\section*{How fast does a dendrite tip grow?}

\textbf{Lecturer.} A needle of solid grows at constant speed $V$ into its own undercooled melt. We want $V$ and the tip radius $R$ from the undercooling $\Delta T=T_m-T_\infty$, where $T_m$ is the melting temperature of a flat interface and $T_\infty$ the temperature of the distant melt. These are the premises.
\begin{enumerate}
\item The material is pure. Solid and liquid have equal density, the melt is at rest, and heat moves by conduction.
\item The liquid has constant thermal diffusivity $D$ and heat capacity $c$ per volume, so its conductivity is $cD$. The latent heat $L$ is also per volume.
\item For the heat-flow problem, the whole interface is at $T_m$. Attachment kinetics cost no undercooling.
\item The tip is a paraboloid of revolution that moves without changing shape.
\item The tip obeys the selection rule
\begin{equation}
R^2V=\frac{2Dd_0}{s},\qquad d_0=\frac{\gamma T_m c}{L^2},
\label{sel}
\end{equation}
where $\gamma$ is the interface energy per area, $d_0$ the capillary length and $s$ a given dimensionless constant.
\end{enumerate}

\textbf{Student.} I object to the fifth premise already. Surely the heat flow fixes the speed. Why bring in another rule?

\textbf{Lecturer.} Let us solve the heat flow and count what it fixes. In the laboratory frame $\partial T/\partial t=D\nabla^2T$. A steady pattern depends on height and time through $z=z_{\mathrm{lab}}-Vt$, so $\partial T/\partial t=-V\,\partial T/\partial z$. Define the dimensionless temperature and undercooling
\begin{equation}
u=\frac{c\,(T-T_\infty)}{L},\qquad \Delta=\frac{c\,\Delta T}{L}.
\label{defs}
\end{equation}
In the moving frame the liquid then obeys
\begin{equation}
D\nabla^2u+V\frac{\partial u}{\partial z}=0 .
\label{heat}
\end{equation}

\textbf{Student.} And the solid?

\textbf{Lecturer.} Uniform temperature $T_m$ satisfies the heat equation there and matches the interface. The solid therefore carries no heat flux, and all the latent heat enters the liquid. Let $\mathbf n$ be the unit normal pointing into the liquid. The interface advances along $\mathbf n$ at speed $Vn_z$, so $LVn_z=-cD\,\mathbf n\cdot\nabla T$, or
\begin{equation}
Vn_z=-D\,\mathbf n\cdot\nabla u ,\qquad u=\Delta\quad\mbox{on the interface.}
\label{stefan}
\end{equation}

\textbf{Student.} That is two conditions on one surface. A second-order equation with a prescribed surface temperature and a prescribed distant temperature has no room for a third demand. Why should a paraboloid satisfy it?

\textbf{Lecturer.} We have to check that it does. Put the origin at the focus, let $r$ be the distance from it, and set $w=r+z$. The surface $w=R$ means $r^2=(R-z)^2$. With $\rho$ the distance from the axis, $r^2=\rho^2+z^2$, and hence
\begin{equation}
z=\frac R2-\frac{\rho^2}{2R}.
\label{shape}
\end{equation}
This is a paraboloid with tip radius of curvature $R$, and the liquid is at $w>R$. Now try $u=f(\xi)$ with $\xi=w/R$, and demand $f\to0$ as $\xi\to\infty$. We need three derivatives:
\begin{equation}
\frac{\partial w}{\partial z}=1+\frac zr=\frac wr,\qquad
|\nabla w|^2=2+\frac{2z}{r}=\frac{2w}{r},\qquad
\nabla^2w=\frac2r .
\label{geom}
\end{equation}

\textbf{Student.} There is an $r$ in every one of them. Your trial function depends on $\xi$ alone, so the equation will not close.

\textbf{Lecturer.} Insert them and see. By the chain rule, $\nabla^2u=f''|\nabla w|^2/R^2+f'\nabla^2w/R$, where primes mean $d/d\xi$. With $w=R\xi$, equation (\ref{heat}) becomes
\begin{equation}
\frac{D}{rR}\left(2\xi f''+2f'\right)+\frac{V}{r}\,\xi f'=0 .
\end{equation}
The factor $1/r$ is common to all terms. Multiplying by $rR/(2D)$ gives
\begin{equation}
\xi f''+f'+P\,\xi f'=0,\qquad P=\frac{VR}{2D},
\label{ode}
\end{equation}
where $P$ is the P\'eclet number. The first two terms are $(\xi f')'$, so $(\xi f')'=-P(\xi f')$. Integrating once gives $\xi f'=-Ae^{-P\xi}$ with a constant $A$. Integrating again with $f\to0$ at large $\xi$ gives
\begin{equation}
f(\xi)=A\int_\xi^\infty\frac{e^{-Pt}}{t}\,dt=A\,E_1(P\xi),\qquad
E_1(x)=\int_x^\infty\frac{e^{-t}}{t}\,dt .
\label{field}
\end{equation}

\textbf{Student.} Fine, the equation closes. The flux condition must hold at every point of the surface, though, and you have one constant $A$.

\textbf{Lecturer.} The normal is $\mathbf n=\nabla w/|\nabla w|$. Multiply the first part of (\ref{stefan}) by $|\nabla w|$:
\begin{equation}
V\frac{\partial w}{\partial z}=-\frac DR f'(1)\,|\nabla w|^2
\quad\Longrightarrow\quad
V\frac wr=-\frac DR f'(1)\frac{2w}{r}.
\end{equation}
The position-dependent factor $w/r$ cancels, leaving $f'(1)=-P$. One constant therefore satisfies the condition over the whole surface. From (\ref{field}), $f'(1)=-Ae^{-P}$, so $A=Pe^P$. The surface temperature $f(1)=\Delta$ now gives the Ivantsov relation
\begin{equation}
\Delta=\mathrm{Iv}(P)=Pe^PE_1(P).
\label{iv}
\end{equation}
Your third demand was not free: it ties $P$ to $\Delta$.

\textbf{Student.} Could several values of $P$ belong to one undercooling?

\textbf{Lecturer.} Write $E_1(P)$ with the substitution $t=P+y$:
\begin{equation}
\mathrm{Iv}(P)=\int_0^\infty\frac{P}{P+y}\,e^{-y}\,dy .
\label{mono}
\end{equation}
For each $y>0$ the fraction rises with $P$, from 0 as $P\to0$ towards 1 as $P\to\infty$. It is bounded by 1, so dominated convergence lets us take both limits under the integral. Thus $\mathrm{Iv}$ rises continuously from 0 to 1. For $0<\Delta<1$ there is one root $P$, and for $\Delta\ge1$ there is none.

\textbf{Student.} Then we are done. We know $P$, so we know the speed.

\textbf{Lecturer.} What does $P$ contain?

\textbf{Student.} The product $VR$. Oh. A thin fast needle and a thick slow one have the same $P$.

\textbf{Lecturer.} Yes. Heat flow gives $V=2DP/R$ for any $R$ you like, and $V$ grows without bound as $R\to0$. That is why we need the fifth premise. Equation (\ref{sel}) can be read as $R^2=(2D/V)\,d_0/s$: the squared radius is the diffusion length $2D/V$ times the capillary length, divided by $s$. It fixes a different combination, $R^2V$, so the pair can be solved. Put $V=2DP/R$ into (\ref{sel}):
\begin{equation}
R^2\,\frac{2DP}{R}=\frac{2Dd_0}{s}
\quad\Longrightarrow\quad
R=\frac{d_0}{sP}.
\label{radius}
\end{equation}
Substituting back,
\begin{equation}
V=\frac{2DP}{R}=\frac{2DsP^2}{d_0},\qquad \mathrm{Iv}(P)=\frac{c\,\Delta T}{L}.
\label{speed}
\end{equation}

\textbf{Student.} So the speed goes as the square of the undercooling.

\textbf{Lecturer.} It goes as the square of $P$, and $P$ is not proportional to $\Delta$. Differentiate (\ref{iv}), using $E_1'(P)=-e^{-P}/P$:
\begin{equation}
\frac{d\Delta}{dP}=(1+P)e^PE_1(P)-1=\frac{(1+P)\Delta}{P}-1 .
\end{equation}
At fixed $D$, $s$ and $d_0$, the local exponent of the speed is therefore
\begin{equation}
m=\frac{d\ln V}{d\ln\Delta T}=2\,\frac{d\ln P}{d\ln\Delta}
=\frac{2}{1+P-P/\Delta}.
\label{exponent}
\end{equation}
The denominator equals $(P/\Delta)\,d\Delta/dP$, which is positive because $\mathrm{Iv}$ rises. It is below 1 because $\Delta<1$. Hence $m>2$: the speed climbs more steeply than the square.

\textbf{Student.} I have a deeper complaint. You set the interface to $T_m$ in the heat flow, then used the interface energy to select the radius. A curved interface melts below $T_m$. You cannot have it both ways.

\textbf{Lecturer.} We can calculate what the inconsistency costs. For an isotropic interface energy, the Gibbs--Thomson law lowers the equilibrium temperature by $\gamma T_m$ times the total curvature, divided by $L$. At the tip the total curvature is $2/R$. In units of $L/c$ the drop is
\begin{equation}
\frac cL\,\frac{2\gamma T_m}{LR}=\frac{2d_0}{R}=2sP ,
\label{gt}
\end{equation}
where the last step uses (\ref{radius}). As a modified model, hold the whole paraboloid at this lowered tip temperature and keep the selection rule. The heat-flow solution carries over with surface value $\Delta-2d_0/R$, so its P\'eclet number $P'$ satisfies
\begin{equation}
\mathrm{Iv}(P')+2sP'=\Delta .
\label{mod}
\end{equation}
The left side rises with $P'$ and exceeds $\mathrm{Iv}(P')$, so $P'<P$. The corrected speed $V'=2DsP'^2/d_0$ is lower than $V$.

\textbf{Student.} Lower by how much? Give me a case: a copper dendrite at 80 K undercooling.

\textbf{Lecturer.} I will take a model copper melt with assumed round parameters, so the results belong to the model and not to copper itself. The assumed values are:
\begin{center}
\begin{tabular}{ll}
melting temperature $T_m$ & 1400 K\\
latent heat $L$ & 1700 J/cm$^3$\\
heat capacity $c$ & 4 J/(cm$^3$\,K)\\
thermal diffusivity $D$ & 40 mm$^2$/s\\
interface energy $\gamma$ & 0.2 J/m$^2$\\
selection constant $s$ & 0.025
\end{tabular}
\end{center}
What comes first?

\textbf{Student.} The dimensionless undercooling. From (\ref{defs}), $\Delta=c\,\Delta T/L$ is 0.188. That is below 1, so a root exists.

\textbf{Lecturer.} Solving (\ref{iv}) numerically gives $P$ equal to 0.0894. The capillary length from (\ref{sel}) is 0.388 nm.

\textbf{Student.} Then (\ref{radius}) gives a tip radius of 173 nm, and (\ref{speed}) gives
\begin{equation}
V=\frac{2DsP^2}{d_0}=41.3\ \mathrm{m/s}.
\end{equation}
The local exponent from (\ref{exponent}) is 3.26, so my square law would have misled me. And my complaint about the curved interface?

\textbf{Lecturer.} Equation (\ref{mod}) gives $P'$ equal to 0.0861, and the speed becomes 38.3 m/s. Your objection lowers the model's speed by 7.2\%.

The curve for $V$ crosses your square law at 80 K, where I have matched the two, and runs below it at smaller undercooling and above it at larger. Plotted against $\Delta T$ are $V$, the corrected speed $V'$ and that square law, with all the tabulated parameters held fixed. The gap between $V$ and $V'$ widens as the undercooling grows.

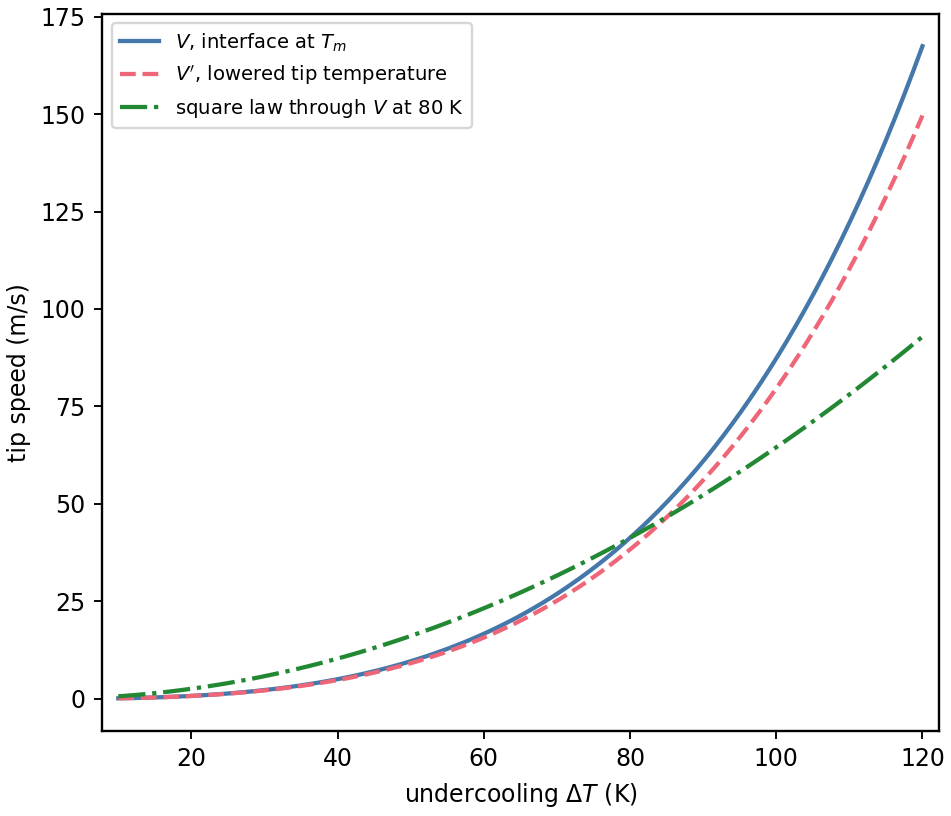

\textbf{Student.} So heat flow fixes $VR$, selection fixes $R^2V$, and together they give the tip speed.